# Appendix A. Ageing of the Glauber–Ising chain quenched to zero temperature

## A.1 Model and statement of the result

We consider a model of one infinite row of buckled dimers on Si(001), defined by three assumptions. Dimer $n$ has two states, labelled by its tilt $\mu_n=\pm1$. Neighbouring dimers interact with the energy $J\mu_n\mu_{n+1}$, where $J>0$, so that opposite tilts are favoured. The row is coupled to a heat bath and is uncoupled from other rows. The substitution $\sigma_n=(-1)^n\mu_n$ turns this row into the ferromagnetic Ising chain,

$$H=-J\sum_n\sigma_n\sigma_{n+1}-\sum_n h_n\sigma_n ,$$

where $h_n$ is a probe field. A *wall* is a bond with $\sigma_n\ne\sigma_{n+1}$, that is, two neighbouring dimers tilted the same way. At site 0 the spin and the tilt coincide.

The dynamics is Glauber's, in its heat-bath form. Each site is updated at the instants of its own Poisson process of rate $\Gamma$, and times are measured in units of $1/\Gamma$. At an update the spin is drawn afresh from the values $\pm1$, with mean

$$f_n=\tanh\left[\beta J(\sigma_{n-1}+\sigma_{n+1})+\varepsilon_n\right],\qquad \varepsilon_n=\beta h_n,\quad \beta=1/k_BT .$$

The flip rate $(1-\sigma_nf_n)/2$ then obeys detailed balance with respect to $H$. By zero temperature we mean the limit $\beta J\to\infty$ at fixed $\Gamma$ and $\varepsilon_n$. Treating agreeing and disagreeing neighbours separately gives

$$f_n=\frac{\sigma_{n-1}+\sigma_{n+1}}{2}+\frac{1-\sigma_{n-1}\sigma_{n+1}}{2}\,\tanh\varepsilon_n . \tag{A1}$$

At time zero the spins are independent and take both values with equal probability. Angular brackets denote the average over this random start and over the dynamics. For $t>s$ and in zero field we define the wall density, the autocorrelation, the local response and the fluctuation–dissipation ratio:

$$\begin{aligned}\rho(t)&=\tfrac12\left[1-\langle\sigma_0(t)\sigma_1(t)\rangle\right], & C(t,s)&=\langle\sigma_0(t)\sigma_0(s)\rangle,\\ r(t,s)&=\frac{\delta\langle\sigma_0(t)\rangle}{\delta\varepsilon_0(s)}, & X(t,s)&=\frac{r(t,s)}{\partial_sC(t,s)} .\end{aligned}\tag{A2}$$

The derivative $\partial_s$ is taken at fixed $t$. Since $r$ is $k_BT$ times the response to $h_0$, the fluctuation–dissipation theorem for an equilibrium state reads $X=1$.

The first result is

$$\rho(t)=\tfrac12e^{-2t}\left[I_0(2t)+I_1(2t)\right]\simeq(4\pi t)^{-1/2}, \tag{A3}$$

where $I_n$ is the modified Bessel function and $\simeq$ means that the ratio of the two sides tends to one at long times. The second concerns the *scaling limit*, in which $s,t\to\infty$ at a fixed ratio $0<s/t<1$:

$$C\to\frac2\pi\arcsin\sqrt{\frac{2s}{t+s}},\qquad X\to\frac12\left(1+\frac st\right)=\frac{1}{2-\sin^2(\pi C/2)} . \tag{A4}$$

Letting $s/t\to0$ in this form gives $X_\infty=1/2$.

Both derivations use standard properties of the functions

$$G_n(x)=e^{-x}I_n(x)=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,e^{iqn-x\omega_q},\qquad \omega_q=1-\cos q . \tag{A5}$$

For $x\ge0$ they satisfy $G_{-n}=G_n$, $0\le G_n\le G_0$, $\sum_nG_n=1$ and $G_n(0)=\delta_{n0}$. Their recurrences are

$$G_n'=\tfrac12(G_{n-1}+G_{n+1})-G_n,\qquad G_{n-1}-G_{n+1}=\frac{2n}{x}\,G_n , \tag{A6}$$

and for large $x$ at fixed $n$

$$G_n(x)\simeq(2\pi x)^{-1/2},\qquad G_0'(x)=G_1(x)-G_0(x)\simeq-\frac{1}{2\sqrt{2\pi}\,x^{3/2}} . \tag{A7}$$

## A.2 First route: moment equations and integral transforms

### Equations of motion

An update replaces $\sigma_n$ by a variable of mean $f_n$, and two given sites are updated in the same interval $dt$ with a probability of order $dt^2$. Hence, for $m\ne n$,

$$\begin{aligned}\frac{d}{dt}\langle\sigma_n\rangle&=\langle f_n-\sigma_n\rangle,\\ \frac{d}{dt}\langle\sigma_m\sigma_n\rangle&=\langle(f_m-\sigma_m)\sigma_n\rangle+\langle\sigma_m(f_n-\sigma_n)\rangle .\end{aligned}\tag{A8}$$

In zero field $f_n$ is linear in the spins, so each of these sets of equations closes. By translation invariance the equal-time correlation $c_n(t)=\langle\sigma_m(t)\sigma_{m+n}(t)\rangle$ is independent of $m$ and even in $n$. For $n\neq0$ it obeys $\dot c_n=c_{n-1}+c_{n+1}-2c_n$.

At $n=0$ the value is fixed at $c_0=1$, whereas the right-hand side would equal $2c_1-2=-4\rho$. A source that cancels this amount extends the equation to every $n$:

$$\dot c_n=c_{n-1}+c_{n+1}-2c_n+4\rho(t)\,\delta_{n0},\qquad c_n(0)=\delta_{n0} . \tag{A9}$$

The structure factor $S(q,t)=\sum_nc_n(t)e^{-iqn}$ therefore satisfies $\partial_tS=-2\omega_qS+4\rho$ with $S(q,0)=1$. The solution is

$$S(q,t)=e^{-2\omega_qt}+4\int_0^tdu\,\rho(u)\,e^{-2\omega_q(t-u)} . \tag{A10}$$

### Wall density

The unknown source is determined by the condition $c_0=\int S\,dq/2\pi=1$. With (A5) this condition becomes the integral equation

$$1=G_0(2t)+4\int_0^tdu\,\rho(u)\,G_0(2t-2u).$$

It is a convolution, and we solve it with the Laplace transform, $\tilde\rho(p)=\int_0^\infty e^{-pt}\rho(t)\,dt$ for $p>0$. The transform of the kernel is

$$\int_0^\infty dt\,e^{-pt}G_n(2t)=\frac{\lambda^{|n|}}{\sqrt{p(p+4)}},\qquad \lambda=\frac{p+2-\sqrt{p(p+4)}}{2} .$$

The integral equation becomes $1/p=(1+4\tilde\rho)/\sqrt{p(p+4)}$, so that

$$\tilde\rho(p)=\frac14\left[\sqrt{\frac{p+4}{p}}-1\right]=\frac{1+\lambda}{2\sqrt{p(p+4)}} . \tag{A11}$$

The last expression is the transform of $\tfrac12[G_0(2t)+G_1(2t)]$, which proves the equality in (A3). By (A7) each of the two terms behaves as $(4\pi t)^{-1/2}$, which gives the long-time form.

### Autocorrelation

By the Markov property, the mean spins at time $t$, conditioned on the configuration at time $s$, obey the first equation of (A8). In zero field this equation has the form of the first recurrence in (A6), so its propagator is $G_n(t-s)$. The conditional mean of $\sigma_0(t)$ is thus $\sum_nG_n(t-s)\sigma_n(s)$. Multiplying by $\sigma_0(s)$ and averaging, we obtain

$$C(t,s)=\sum_nG_n(t-s)\,c_n(s)=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,e^{-\omega_q(t-s)}S(q,s).$$

Inserting (A10) and integrating over $q$ gives

$$C(t,s)=G_0(t+s)+4\int_0^sdu\,\rho(u)\,G_0(t+s-2u). \tag{A12}$$

In the scaling limit the first term vanishes as $s^{-1/2}$. In the integral the argument of $G_0$ is at least $t-s$, so (A7) holds uniformly over the range of integration. The product $\sqrt u\,\rho(u)$ is bounded, by (A3). After rescaling $u$ by $s$, the dominated convergence theorem therefore allows both factors to be replaced by their long-time forms:

$$C\simeq\frac{\sqrt2}{\pi}\int_0^s\frac{du}{\sqrt{u\,(t+s-2u)}} .$$

The substitution $u=\tfrac12(t+s)\sin^2\theta$ turns the integrand into $\sqrt2\,d\theta$, with the upper limit at $\sin^2\theta=2s/(t+s)$. This is the first formula of (A4).

The ratio $X$ requires $\partial_sC$. We differentiate (A12) before taking the limit:

$$\partial_sC=G_0'(t+s)+4\rho(s)G_0(t-s)+4\int_0^sdu\,\rho(u)\,G_0'(t+s-2u). \tag{A13}$$

The first term is of order $s^{-3/2}$ and the other two are of order $s^{-1}$. Dominated convergence applies as before, and the integral that appears is

$$\int_0^s\frac{du}{\sqrt u\,(t+s-2u)^{3/2}}=\frac{2\sqrt s}{(t+s)\sqrt{t-s}} .$$

The two leading terms then combine to

$$\partial_sC\simeq\frac{\sqrt2}{\pi\sqrt{s(t-s)}}\left(1-\frac{s}{t+s}\right)=\frac{\sqrt2\;t}{\pi(t+s)\sqrt{s(t-s)}} . \tag{A14}$$

### Response and fluctuation–dissipation ratio

We now keep the field in (A1) and write $M_n=\langle\sigma_n\rangle$. The field term is already of first order in $\varepsilon_n$, so to this order its coefficient is averaged with the zero-field dynamics:

$$\dot M_n=\tfrac12(M_{n-1}+M_{n+1})-M_n+\tfrac12\left[1-c_2(t)\right]\varepsilon_n(t).$$

The propagator is again $G_n$, which gives $r(t,s)=\tfrac12[1-c_2(s)]\,G_0(t-s)$. To find $c_2$, put $n=1$ and $c_1=1-2\rho$ in (A9). The result is $-2\dot\rho=c_2-1+4\rho$, or $\tfrac12(1-c_2)=2\rho+\dot\rho$. From (A3) and (A6) we have $\dot\rho(s)=\tfrac12[G_2(2s)-G_0(2s)]$, and hence

$$r(t,s)=\tfrac12G_0(t-s)\left[G_0(2s)+2G_1(2s)+G_2(2s)\right]\simeq\frac{1}{\pi\sqrt{2s(t-s)}} . \tag{A15}$$

Dividing (A15) by (A14) gives $X\to(t+s)/2t$. The scaling form of $C$ implies $\sin^2(\pi C/2)=2s/(t+s)$, so that $2-\sin^2(\pi C/2)=2t/(t+s)$. This is the reciprocal of $X$, which completes the first derivation of (A4).

## A.3 Second route: coalescing paths and the reflection principle

### Tracing a spin back to its origin

In zero field the rule (A1) can be realised as follows: at an update, the site chooses one of its two neighbours with probability $1/2$ and copies that neighbour's spin. We record each update as an arrow from the updated site to the chosen neighbour. The arrows belonging to the different ordered pairs of neighbours are independent Poisson processes of rate $1/2$, and they are independent of the initial spins.

To find $\sigma_n(t)$, start at site $n$ at time $t$ and move backwards in time, following each arrow that leaves the site currently occupied. The spin is constant along this path, so $\sigma_n(t)$ equals the initial spin at the site that the path reaches at time zero.

Over a duration $x$ the numbers of steps to the right and to the left are independent Poisson variables of mean $x/2$. The displacement therefore has mean zero and variance $x$, and it equals $n$ with probability

$$e^{-x}\sum_{k=0}^\infty\frac{(x/2)^{2k+|n|}}{k!\,(k+|n|)!}=G_n(x),$$

by the power series of $I_n$.

Two paths on different sites meet different arrows and move independently. Once they occupy the same site at the same time they meet the same arrows, and they remain merged. Merged paths lead to one initial spin, whose square is one. Unmerged paths lead to two different initial spins, whose product has mean zero. Therefore

$$\langle\sigma_m(t)\sigma_n(s)\rangle=P(\text{the two paths merge before reaching time zero}). \tag{A16}$$

### Wall density

Let two paths start at the same time $s$, a distance $n\ge1$ apart. If they were allowed to pass through each other, their final separation would be $n+W$. Here $W$ is the displacement of a symmetric walk with unit steps and total rate 2, so it has the distribution $G_k(b)$ with $b=2s$. The true paths merge when this free separation first touches zero.

Consider a history of the separation that touches zero and ends at $j\ge1$. Reflecting it after its first visit to zero gives an equally probable history that ends at $-j$. Conversely, a history with unit steps that ends at $-j$ has passed through zero, so the correspondence is one to one. The probability of not merging is thus $P(n+W\ge1)-P(n+W\le-1)$. By the symmetry of $W$ it equals

$$D_n(b)=P(-n<W\le n)=\sum_{k=1-n}^{n}G_k(b). \tag{A17}$$

According to (A16), two spins a distance $n$ apart have the correlation $1-D_n$, so they disagree with probability $D_n/2$. For $n=1$ this gives $\rho(s)=\tfrac12[G_0(2s)+G_1(2s)]$, and (A3) follows with (A7).

### Autocorrelation as the angle of a wedge

For $C(t,s)$ one path starts from site 0 at time $t$ and the other from site 0 at time $s$. The first travels alone for a duration $a=t-s$ and arrives at a site $Z$, which has the distribution $G_n(a)$. The subsequent change $W$ of the free separation is independent of $Z$, because it is produced by the arrows of a different time interval.

If $Z=0$, the paths merge at once. If $|Z|=n\ge1$, they merge with probability $1-D_n=P(|W|>n)+\tfrac12P(|W|=n)$. Averaging over $Z$ gives $C(t,s)=F(a,b)$, where

$$\begin{aligned}F(a,b)&=1-2\sum_{n\ge1}G_n(a)D_n(b)\\&=P(|W|>|Z|)+\tfrac12P(|W|=|Z|)+\tfrac12P(W=Z=0).\end{aligned}\tag{A18}$$

The probability of a tie, $|W|=|Z|$, is at most $2G_0(b)$, so the last two terms vanish in the scaling limit. By the central limit theorem the point $(Z/\sqrt a,\,W/\sqrt b)$ tends in distribution to an isotropic Gaussian in the plane. The event $|W|>|Z|$ is a double wedge about the second axis, with half-opening angle $\varphi=\arctan\sqrt{b/a}$.

An isotropic distribution gives this double wedge the weight $4\varphi/2\pi$. Hence

$$C\to\frac{2\varphi}{\pi},\qquad \sin^2\varphi=\frac{b}{a+b}=\frac{2s}{t+s},$$

which is the first formula of (A4).

### The derivative of the autocorrelation in closed form

At fixed $t$ we have $\partial_s=2\partial_b-\partial_a$. The series in (A18) may be differentiated term by term, because $G_n$ decreases faster than exponentially in $n$, uniformly on bounded intervals of its argument. When the first recurrence of (A6) is inserted in (A17), the sum telescopes, and the second recurrence then gives

$$D_n'(b)=\tfrac12\left[G_{n+1}(b)-G_{n-1}(b)\right]=-\frac nb\,G_n(b).$$

It follows that $\partial_bF=(2/b)\sum_{n\ge1}nG_n(a)G_n(b)$. To evaluate this sum, define

$$K_n=G_n(a)G_{n+1}(b)+G_{n+1}(a)G_n(b).$$

Applying the second recurrence once to each argument gives

$$\left(\frac2a+\frac2b\right)nG_n(a)G_n(b)=K_{n-1}-K_n .$$

The right-hand sides add up to $K_0$ when summed over $n\ge1$, so that

$$\sum_{n\ge1}nG_n(a)G_n(b)=\frac{ab\,K_0}{2(a+b)},\qquad \partial_bF=\frac{a\,K_0}{a+b} . \tag{A19}$$

The other derivative follows from a symmetry. Exchanging $a$ and $b$ exchanges the roles of $Z$ and $W$ in (A18), and the three events $|W|>|Z|$, $|W|=|Z|$ and $|W|<|Z|$ have total probability one. Thus $F(a,b)+F(b,a)=1+G_0(a)G_0(b)$. We differentiate this relation with respect to $a$ and use (A19) with its arguments exchanged, under which $K_0$ is unchanged:

$$\partial_aF=\left[G_1(a)-G_0(a)\right]G_0(b)-\frac{b\,K_0}{a+b} .$$

Since $2a+b=2t$ and $a+b=t+s$, the two derivatives combine to

$$\partial_sC=\frac{2t}{t+s}\,K_0+\left[G_0(a)-G_1(a)\right]G_0(b). \tag{A20}$$

### Response as the fate of one altered update

Apply a field $\varepsilon>0$ at site 0 between the times $s$ and $s+\delta$. The rule (A1) is now realised by a modified copying step. If the two neighbours disagree, then with probability $\tanh\varepsilon$ the copy is overridden and the spin is set to $+1$. In every other case the site copies as before.

To first order in $\delta$, a change in the mean of $\sigma_0(t)$ requires four events:

1. Site 0 is updated during the pulse, with probability $\delta$.
2. Its two neighbours disagree at that moment, with probability $D_2(b)/2$.
3. The copy is overridden, with probability $\tanh\varepsilon$.
4. The backward path from site 0 at time $t$ is at site 0 when the pulse ends, with probability $G_0(a)$ as $\delta\to0$.

The second event is decided by the initial spins and the arrows before the pulse, the first and third by the pulse interval, and the fourth by the arrows after it. The four events are therefore independent. When all occur, a copied spin of mean zero is replaced by $+1$ and is handed on to $\sigma_0(t)$, whose mean rises by one. We multiply the four probabilities, divide by $\varepsilon\delta$ and let both factors tend to zero:

$$r(t,s)=\tfrac12G_0(a)D_2(b)=\tfrac12G_0(a)\left[G_0(b)+2G_1(b)+G_2(b)\right]. \tag{A21}$$

This agrees with (A15) at all times $t>s$.

### Fluctuation–dissipation ratio

The quotient of (A21) and (A20) gives $X$ at finite times. In the scaling limit, (A7) shows that each product $G_m(a)G_n(b)$ in these formulas is asymptotic to the same quantity, $g=1/(2\pi\sqrt{ab})$. Hence $r\simeq2g$ and $K_0\simeq2g$, while the last term of (A20), divided by $g$, tends to zero. We obtain

$$X\to\frac{t+s}{2t}=\frac{1}{2-\sin^2\varphi},$$

and $\varphi=\pi C/2$ completes the second derivation of (A4).

The closed forms also allow the two times to be sent to infinity in succession. For $t\to\infty$ at fixed $s$, the ratio $G_1(a)/G_0(a)$ tends to one and $2t/(t+s)$ tends to two, so that

$$\lim_{t\to\infty}X(t,s)=\frac{G_0(2s)+2G_1(2s)+G_2(2s)}{4\left[G_0(2s)+G_1(2s)\right]} . \tag{A22}$$

This expression tends to $1/2$ as $s\to\infty$. The successive limits thus give the same value, $X_\infty=1/2$, as the limit $s/t\to0$ of the scaling form.

The ratio $s/t$ is varied in the figure, which compares $X$ from (A20) and (A21), at the fixed ages $s=1$ and $s=10$, with the scaling form (A4). The scaling form is a straight line from $X_\infty=1/2$ at widely separated times to the equilibrium value $X=1$ as $s/t\to1$. Both finite-time curves lie below this line, and the one for $s=10$ is already close to it over the whole range.

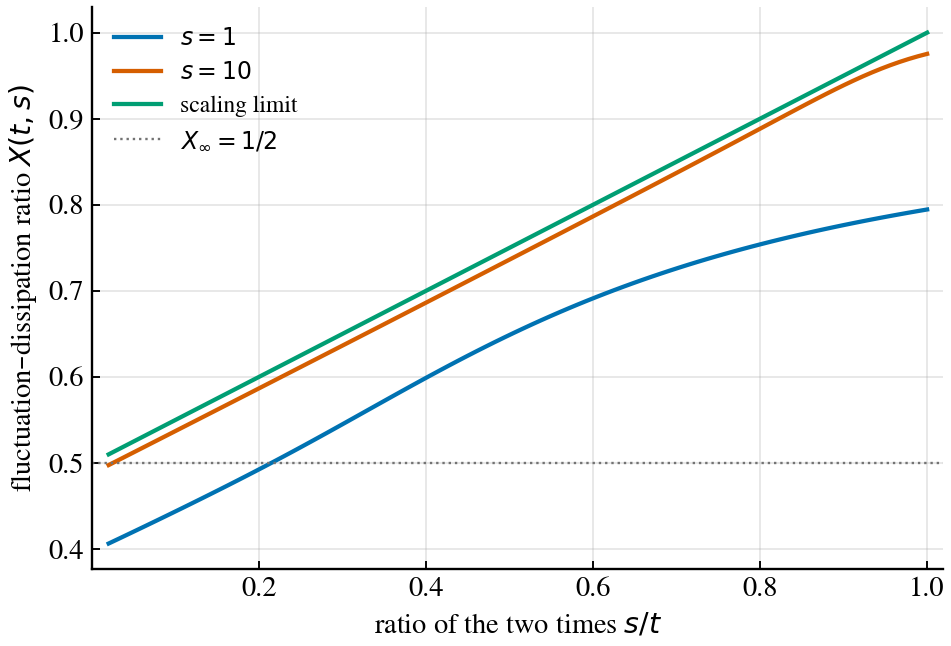

## A.4 Finite times and the model row

At $t=3s$ the scaling forms (A4) give $C=1/2$ and $X=2/3$. The delay needed for the autocorrelation to fall to one half therefore grows as $2s$, in proportion to the age of the chain. The table shows the approach to these values, with $\rho$ from (A3), $C$ from (A12), and $X$ from (A20) and (A21).

| $s$ | $\rho(s)$ | $(4\pi s)^{-1/2}$ | $C(3s,s)$ | $X(3s,s)$ |
|---|---|---|---|---|
| 1 | 0.2619 | 0.2821 | 0.5476 | 0.5631 |
| 10 | 0.08864 | 0.08921 | 0.5040 | 0.6530 |
| 100 | 0.02819 | 0.02821 | 0.5004 | 0.6653 |

To attach units, take an assumed dimer spacing $d$ of 0.4 nm and an assumed update rate $\Gamma$ of 1000 s$^{-1}$. The last line of the table then describes the model row 0.100 s after the quench, when the mean distance between walls, $d/\rho$, is 14.2 nm. These figures belong to the model with its assumed parameters.

## A.5 What each route assumes

**Common premises.** The chain is infinite and uniform, with nearest-neighbour coupling and independent single-site updates at one constant rate. The start is uncorrelated and unbiased. The field enters through the heat-bath rule (A1). The limits are taken in a definite order: first $\beta J\to\infty$, then the linear response in $\varepsilon$, and last the long times. Equations (A12), (A13), (A20) and (A21), and the Bessel form of $\rho$, hold at finite times under these premises, while (A4) is derived in the scaling limit.

**The first route** rests on three further points.

- *Closure.* The zero-field mean $f_n$ is linear in the spins, so the equations for one and two spins involve no higher moments. The field term brings in a pair correlation, which at first order in $\varepsilon$ is the known zero-field one.
- *Translation invariance.* The rates and the initial pair correlation are invariant under shifts. The Fourier transform then diagonalises (A9), and the constraint $c_0=1$ becomes a single convolution equation. The initial state enters through $S(q,0)=1$.
- *Control of the limit.* The scaling forms follow by dominated convergence, which uses the boundedness of $\sqrt u\,\rho(u)$ and a ratio $s/t$ fixed below one.

**The second route** uses no equation of motion for averages and no integral transform of the correlations. It rests on the following points.

- *Copying.* The coefficients of the two neighbours in the zero-field $f_n$ are non-negative and add up to one, so they can be read as the probabilities of copying. Together with the independence of the Poisson processes, this gives (A16) and the factorisation in (A21).
- *Unit, symmetric steps on a line.* The separation of two paths cannot change sign without touching zero, and a reflected history is as probable as the original. Both facts are needed for (A17).
- *The central limit theorem.* It supplies the isotropic Gaussian from which the wedge angle is read. The closed form (A20) does not depend on it.

The path picture also shows how far two of the common premises can be relaxed for the autocorrelation.

**Correlated start.** Let the initial state have translation-invariant correlations $c_n(0)$ with a finite sum $\sum_n|c_n(0)|$. Unmerged paths then contribute to $C$ as well. They end at separation $n$ with a probability no larger than that of free paths, $G_n(t+s)\le G_0(t+s)$. Their contribution is therefore bounded in magnitude by $G_0(t+s)\sum_{n\ne0}|c_n(0)|$. This bound vanishes in the scaling limit, so the arcsine law holds for such a start too.

**Non-zero temperature.** In zero field the heat-bath mean is $f_n=\gamma(\sigma_{n-1}+\sigma_{n+1})/2$ with $\gamma=\tanh2\beta J$. An update is then a copy with probability $\gamma$ and a fresh, unbiased random spin with probability $1-\gamma$. For the random start, the autocorrelation $C_\gamma$ is the probability that the two paths merge before either meets such a fresh spin. These events occur along a path at the rate $1-\gamma$, and the two paths have a combined duration of at most $t+s$. Hence

$$0\le C(t,s)-C_\gamma(t,s)\le(1-\gamma)(t+s). \tag{A23}$$

For the model row with an assumed coupling $J$ of 25 meV, quenched to 60 K, $1-\gamma$ equals 8.0 × 10⁻⁹. At the times of the last line of the table, its autocorrelation then differs from the zero-temperature value by at most about 3.2 × 10⁻⁶.